# Damage profile of an implanted pad oxide from three etch depths

**Model.** Take a model arsenic-implanted pad oxide, thicker than any depth etched. A planar front at depth $z$ below the original surface advances at

$$\frac{dz}{dt}=R(z)=R_0\left[1+Ae^{-z/L}\right],\qquad z(0)=0,$$

with positive constants $R_0$, $A$, $L$. An undamaged witness oxide etches at $R_0$.

**Data.** The readings are made for this exercise and rounded to 0.1 nm. Assume error-free times and independent depth errors of standard deviation $\sigma$ = 0.1 nm, rounding included.

| Sample | Time (s) | Depth (nm) |
|---|---|---|
| implanted | $t_1$ = 40 | $z_1$ = 5.1 |
| implanted | $t_2$ = 240 | $z_2$ = 17.4 |
| witness | $t_2$ = 240 | $w$ = 12.0 |

Find $R_0$, $L$, $A$ and the lasting extra depth, with their errors.

**Forward solution.** Separate variables:

$$t=\frac1{R_0}\int_0^z\frac{e^{z'/L}\,dz'}{e^{z'/L}+A}=\frac{L}{R_0}\ln\frac{e^{z/L}+A}{1+A}.$$

With the witness depth $u=R_0t$,

$$z=L\ln\left[(1+A)e^{u/L}-A\right].\tag{1}$$

The extra depth $z-u=L\ln(1+A-Ae^{-u/L})$ rises, as $t\to\infty$, to

$$\Delta_\infty=L\ln(1+A).$$

**Inversion.** The witness gives $R_0=w/t_2$ = 0.0500 nm/s, hence $u_i=wt_i/t_2$. Rearranging (1) for each implanted reading,

$$1+A=\frac{e^{z_1/L}-1}{e^{u_1/L}-1}=\frac{e^{z_2/L}-1}{e^{u_2/L}-1}.$$

The second equality contains $L$ alone. Its numerical root is $L$ = 4.04 nm; then $A$ = 2.95 and $\Delta_\infty$ = 5.56 nm.

The solution is unique. If two pairs $(A,L)$ fit, the difference of their functions $t(z)$ vanishes at $0$, $z_1$ and $z_2$. By Rolle's theorem their rates agree at two depths. The straight lines $\ln A-z/L$ then share two points and coincide.

**Error propagation.** Work to first order in the errors. Differentiating (1) gives

$$g=\frac{\partial z}{\partial u}=1+Ae^{-z/L},\qquad a=L\frac{\partial z}{\partial L}=z-gu,$$

$$b=A\frac{\partial z}{\partial A}=\frac{AL}{1+A}\left(1-e^{-z/L}\right).$$

Since $\delta u_i=(t_i/t_2)\,\delta w$, each implanted reading imposes

$$a_i\,\delta\ln L+b_i\,\delta\ln A=\varepsilon_i,\qquad \varepsilon_i\equiv\delta z_i-g_i\frac{t_i}{t_2}\,\delta w.$$

With $D=a_1b_2-a_2b_1$, here −6.40 nm², Cramer's rule yields

$$\delta\ln L=\frac{b_2\varepsilon_1-b_1\varepsilon_2}{D},\qquad \delta\ln A=\frac{a_1\varepsilon_2-a_2\varepsilon_1}{D},$$

and these enter

$$\delta\Delta_\infty=\Delta_\infty\,\delta\ln L+\frac{AL}{1+A}\,\delta\ln A.\tag{2}$$

The coefficients of the three reading errors, in nm⁻¹, are:

| | $\delta z_1$ | $\delta z_2$ | $\delta w$ |
|---|---|---|---|
| $\delta\ln L$ | -0.465 | 0.338 | -0.209 |
| $\delta\ln A$ | 0.769 | -0.223 | -0.004 |
| $\delta\ln\Delta_\infty$ | -0.048 | 0.217 | -0.211 |

For independent errors, each relative standard deviation is $\sigma$ times the Euclidean length of its row; that of $R_0$ is $\sigma/w$.

| Quantity | Inferred value | Relative standard deviation |
|---|---|---|
| $R_0$ | 0.0500 nm/s | 0.83 % |
| $L$ | 4.04 nm | 6.1 % |
| $A$ | 2.95 | 8.0 % |
| $\Delta_\infty$ | 5.56 nm | 3.1 % |

**Consequences.** The correlation coefficient of the errors in $L$ and $A$ is the cosine of the angle between their rows, −0.88. They partly cancel in (2), leaving $\Delta_\infty$ with a smaller relative error than either.

For $u\to\infty$, $(a,b)\to(\Delta_\infty,\,AL/(1+A))$. If both readings are taken that late, $D\to0$: both constrain the combination (2). Separating $A$ from $L$ requires a reading taken while the extra depth is still growing.

The late-time limit, in which only $\Delta_\infty$ survives, shows in a plot of the extra depth $z-u$ from (1) against time at $R_0$ = 0.0500 nm/s. One curve has the inferred $L$ = 4.04 nm and $A$ = 2.95; the other two have $L$ halved and doubled, with $A$ adjusted to keep $\Delta_\infty$ = 5.56 nm. All three approach the same plateau, but they lie far apart at the early reading, $t_1$ = 40 s.

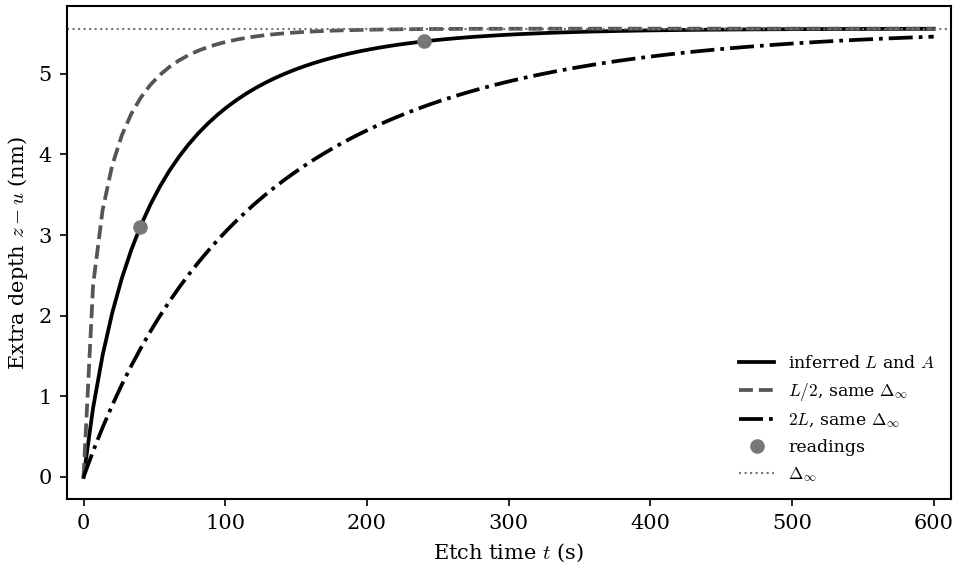

**Check.** The readings were generated from (1) with the assumed model values $R_0$ = 0.05 nm/s, $L$ = 4 nm and $A$ = 3, for which $\Delta_\infty$ = 5.55 nm. Each inferred value lies within one standard deviation of its generating value.